# Hydrogen-blocked steady decomposition of ammonia on silicon

## Statement and conventions

Ammonia NX₃, with X = H or D, strikes a silicon surface. Its nitrogen moves below the surface and its hydrogen stays on top until it desorbs as X₂.

- $F$: molecules striking unit area per unit time.
- $n$: adsorption sites per unit area.
- $q_H$: fraction of sites that hold an X atom, for either isotope. The free fraction is $u = 1-q_H$.
- $S_0$: reaction probability of a striking molecule on the bare surface.
- $k_d$: first-order desorption constant, counted in **atoms**. The surface loses $k_d n q_H$ atoms of X per unit area and time, which is $k_d n q_H/2$ molecules of X₂. If a constant $\kappa$ counts molecules instead, so that the X₂ flux is $\kappa n q_H$, then $k_d = 2\kappa$.
- $R$: nitrogen atoms taken up per unit area and time.

All of $F, n, S_0, k_d$ are positive and constant.

**Result.** In the steady state

$$q_H = 1+\frac a2-\sqrt{a+\frac{a^2}{4}},\qquad a=\frac{k_d n}{3S_0F},\qquad R=\frac{k_d n q_H}{3}.$$

**Premises common to both routes**

1. A molecule needs two free neighbouring sites to react.
2. Occupied sites are placed at random, without correlation. A pair is then free with probability $u^2$, and $S_0Fu^2$ molecules react per unit area and time.
3. Each reacted molecule decomposes fully: one N goes below the surface and three X atoms end on surface sites. The third X atom takes a further free site. The fragments NX₂ and NX react on so fast that their coverage is set to zero.
4. Nitrogen below the surface occupies no adsorption site and leaves $n$, $S_0$ and $k_d$ unchanged.
5. X leaves the surface as X₂ and in no other way. Nitrogen does not return.

Premises 2 and 3 give $R=S_0Fu^2$, one N per reacted molecule.

## Route 1: atom balance over the area

**Rate equation.** Unit area holds $nq_H$ atoms of X. Reaction adds three per molecule, and desorption removes $k_dnq_H$ per unit time:

$$n\frac{dq_H}{dt}=3S_0F(1-q_H)^2-k_dnq_H .$$

Divide by $n$ and set $r=3S_0F/n$. Since $k_d=ar$,

$$\frac{dq_H}{dt}=r\left[(1-q_H)^2-a\,q_H\right].$$

**Steady state.** The bracket vanishes:

$$(1-q_H)^2=a\,q_H\quad\Longrightarrow\quad q_H^2-(2+a)q_H+1=0 .$$

The roots are

$$q_\pm=\frac{2+a}{2}\pm\frac12\sqrt{(2+a)^2-4}=1+\frac a2\pm\sqrt{a+\frac{a^2}{4}} .$$

**Choice of root.** The product of the roots is 1, and they differ because $a>0$. Both are positive, so $q_-<1<q_+$. A coverage cannot exceed 1, hence $q_H=q_-$.

**Uptake.** Insert the steady condition in $R=S_0F(1-q_H)^2$:

$$R=S_0F\,a\,q_H=\frac{k_dnq_H}{3}.$$

**The steady state is reached.** Factor the bracket:

$$\frac{dq_H}{dt}=r(q_H-q_-)(q_H-q_+).$$

For $0\le q_H<q_-$ the right side is positive, and for $q_-<q_H\le1$ it is negative. Every starting coverage therefore moves toward $q_-$.

To integrate, use

$$\frac{d}{dt}\ln\frac{q_H-q_-}{q_H-q_+}=-r(q_+-q_-).$$

With a bare surface at $t=0$ and $q_+q_-=1$,

$$q_H(t)=\frac{1-e^{-t/\tau}}{q_+-q_-e^{-t/\tau}},\qquad \frac1\tau=r(q_+-q_-)=\sqrt{k_d^2+4k_dr}.$$

As $t\to\infty$ this tends to $1/q_+=q_-$, which is the steady coverage again.

## Route 2: residence times of one site

This route follows one site through time. It writes no rate equation for the coverage.

**Occupied period.** Desorption removes $k_dnq_H$ atoms per unit area and time from $nq_H$ equivalent occupied sites. Each is emptied with probability $k_d$ per unit time. The mean occupied time is

$$t_o=\int_0^\infty t\,k_de^{-k_dt}\,dt=\frac1{k_d}.$$

**Free period.** Reacting molecules fill $3S_0Fu^2$ sites per unit area and time. These fillings are shared evenly among $nu$ equivalent free sites. One free site is filled with probability per unit time

$$w=\frac{3S_0Fu^2}{nu}=\frac{3S_0F\,u}{n}=\frac{k_du}{a}.$$

In the steady state $u$ is constant, so $w$ is constant and the mean free time is $t_f=1/w$.

**Time fraction.** The site alternates between the two periods. By the renewal theorem for alternating periods with finite means, the long-run free fraction of time is

$$\frac{t_f}{t_o+t_f}=\frac{k_d}{k_d+w}=\frac{a}{a+u}.$$

The sites are equivalent, so this time fraction equals the free fraction of the area:

$$u=\frac{a}{a+u}.$$

**Solution as an eigenvector.** Write $u=x/y$. The matrix

$$M=\begin{pmatrix}0&a\\1&a\end{pmatrix},\qquad M\begin{pmatrix}x\\y\end{pmatrix}=\begin{pmatrix}ay\\x+ay\end{pmatrix}$$

changes the ratio $x/y=u$ into $a/(a+u)$. A self-consistent $u$ is therefore the component ratio of an eigenvector of $M$.

The trace is $a$ and the determinant is $-a$, so the eigenvalues are

$$\lambda_\pm=\frac a2\pm\sqrt{a+\frac{a^2}{4}},\qquad \lambda_+>0>\lambda_- .$$

The first row of $M\mathbf v=\lambda\mathbf v$ reads $ay=\lambda x$, hence $u=a/\lambda$. A free fraction is not negative, which selects $\lambda_+$. Because $\lambda_+\lambda_-=-a$,

$$u=\frac{a}{\lambda_+}=-\lambda_-=\sqrt{a+\frac{a^2}{4}}-\frac a2 ,$$

and $q_H=1-u$ is the stated coverage.

**Solution by iteration.** Start from $u_0=1$ and repeat $u_{j+1}=a/(a+u_j)$. This applies $M$ repeatedly to the vector $(1,1)$.

- The sum $\lambda_++\lambda_-=a$ is positive, so $|\lambda_-|<\lambda_+$.
- The left eigenvector for $\lambda_+$ is proportional to $(1,\lambda_+)$. Its product with $(1,1)$ is positive, so the start vector contains the $\lambda_+$ direction.

The iterates therefore converge to $u$. The map $a/(a+u)$ decreases with $u$, so successive iterates lie on opposite sides of the solution and bracket it.

**Uptake from counted cycles.** One site completes

$$\frac{1}{t_o+t_f}=\frac{k_dw}{k_d+w}=k_dq_H$$

cycles per unit time. Each cycle contains one filling, and each molecule supplies three fillings. With $n$ sites per unit area,

$$R=\frac{n\,k_dq_H}{3}.$$

## ND₃ on a model Si(100) surface

The surface is at 800 K and receives $F=$ 10¹⁴ cm⁻² s⁻¹. The model parameters are assumed:

- site density $n=$ 7 × 10¹⁴ cm⁻²;
- bare-surface reaction probability $S_0=$ 0.5;
- desorption constant $k_d=$ 0.1 s⁻¹ for D;
- desorption constant $k_d=$ 0.2 s⁻¹ for H, as the faster reference.

Both isotopes get the same $F$, $n$ and $S_0$, so the comparison isolates $k_d$.

| Quantity | ND₃ | NH₃ reference |
|---|---|---|
| $a$ | 0.467 | 0.933 |
| $q_H$ | 0.511 | 0.394 |
| free fraction $u$ | 0.489 | 0.606 |
| $R$ (cm⁻² s⁻¹) | 1.19 × 10¹³ | 1.84 × 10¹³ |
| $R/(S_0F)=u^2$ | 0.239 | 0.368 |
| X₂ flux $k_dnq_H/2$ (cm⁻² s⁻¹) | 1.79 × 10¹³ | 2.76 × 10¹³ |
| relaxation time $\tau$ (s) | 3.23 | 2.17 |

For ND₃ the iteration of Route 2 gives $u_1=$ 0.318, $u_2=$ 0.595, $u_3=$ 0.440 and $u_4=$ 0.515, which bracket $u=$ 0.489.

**Effect of slower desorption.** The D constant is 0.500 of the H constant, while the nitrogen uptake is 0.649 of its H value. The uptake falls by a smaller factor than $k_d$ because the coverage rises.

To derive this for any $a$, take the logarithm of $a=(1-q_H)^2/q_H$ and differentiate:

$$\frac{d\ln a}{dq_H}=-\frac{2}{1-q_H}-\frac1{q_H}=-\frac{1+q_H}{q_H(1-q_H)}
\quad\Longrightarrow\quad
\frac{d\ln q_H}{d\ln a}=-\frac{1-q_H}{1+q_H}.$$

At fixed $F$, $n$ and $S_0$, $R$ is proportional to $aq_H$, so

$$\frac{\partial\ln R}{\partial\ln k_d}=1-\frac{1-q_H}{1+q_H}=\frac{2q_H}{1+q_H}.$$

This lies between 0 and 1 for $0<q_H<1$. Its integral over $\ln k_d$ between the two constants gives the logarithm of the uptake ratio.

**Effect of flux.** At fixed $k_d$, $n$ and $S_0$, $R$ is proportional to $q_H$ and $a$ to $1/F$. Hence

$$\frac{\partial\ln R}{\partial\ln F}=\frac{1-q_H}{1+q_H}.$$

The two sensitivities add to 1 and are equal at $q_H=1/3$. Above that coverage the uptake responds more strongly to $k_d$ than to $F$. Both columns of the table lie above it. For ND₃ the sensitivities are 0.677 to $k_d$ and 0.323 to $F$.

**Limits.**

- $a\to0$: $(1-q_H)/\sqrt a\to1$, so $q_H\to1$ and $R/(k_dn/3)\to1$. Desorption sets the uptake.
- $a\to\infty$: $aq_H\to1$, so $q_H\to0$ and $R/(S_0F)\to1$. Supply sets the uptake.

**Half coverage.** Setting $q_H=1/2$ in $a=(1-q_H)^2/q_H$ gives $a=1/2$, hence

$$F_{1/2}=\frac{2k_dn}{3S_0}.$$

For the ND₃ model this is 9.33 × 10¹³ cm⁻² s⁻¹. There the uptake is $S_0F_{1/2}/4$.

The uptake follows the supply limit $S_0F$ at low flux, then bends away and approaches the desorption limit $k_dn/3$ at high flux. The curve shows $R$ against $F$ for the ND₃ model, with $n=$ 7 × 10¹⁴ cm⁻², $S_0=$ 0.5 and $k_d=$ 0.1 s⁻¹ held fixed. The vertical line at $F_{1/2}$ lies in the broad crossover between the two limits.

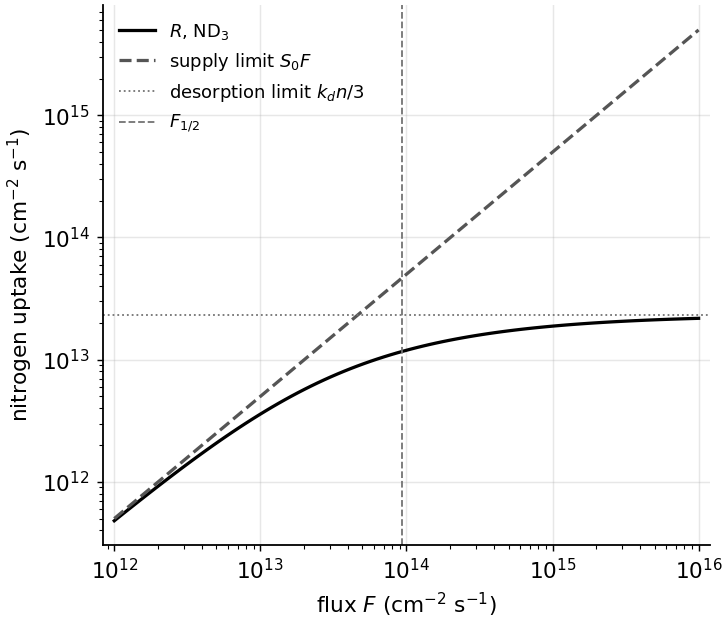

## What each route assumes

**Both routes** use premises 1 to 5. Their agreement checks the algebra and the counting, but it does not test these premises. To see this, replace the pair requirement by a single free site, with reaction rate $S_0Fu$:

- Route 1 gives $1-q_H=aq_H$.
- Route 2 gives $w=k_d/a$ and $q_H=w/(w+k_d)$.

Both now yield $q_H=1/(1+a)$, which is 0.682 for the ND₃ parameters instead of 0.511. The routes agree again, on a different coverage.

**Route 1 assumes in addition**

- conservation of X atoms, written for the whole area;
- a total loss rate $k_dnq_H$ at each instant, if the transient is wanted;
- $0\le q_H\le1$, to select the root.

It needs no history of a single site. Hops of X between sites conserve the number of atoms. They leave the balance unchanged as long as premise 2 holds.

**Route 2 assumes in addition**

- equivalent sites, so that a time fraction equals an area fraction;
- a steady state from the outset, so that $w$ is constant;
- finite mean periods, as the renewal theorem requires;
- no hops, if cycles are to count reacted molecules.

The time fraction depends on the mean occupied time, not on its distribution. If every atom stayed for the same fixed time $1/k_d$, the steady $q_H$ would be unchanged. The instantaneous loss would then equal the gain one residence time earlier, so the transient equation of Route 1 would no longer apply.

**Hops in Route 2.** Let an X atom hop to free sites at rate $gu$. An occupied site is then emptied at rate $k_d+gu$, and a free site is filled at rate $w+gq_H$. Since $u+q_H=1$,

$$q_H=\frac{w+gq_H}{w+k_d+g}\quad\Longrightarrow\quad q_H=\frac{w}{w+k_d}.$$

The coverage is the same as without hops. The cycle frequency becomes $q_H(k_d+gu)$, and the part $gq_Hu$ comes from hops. It must be subtracted before the division by three, which restores $R=k_dnq_H/3$.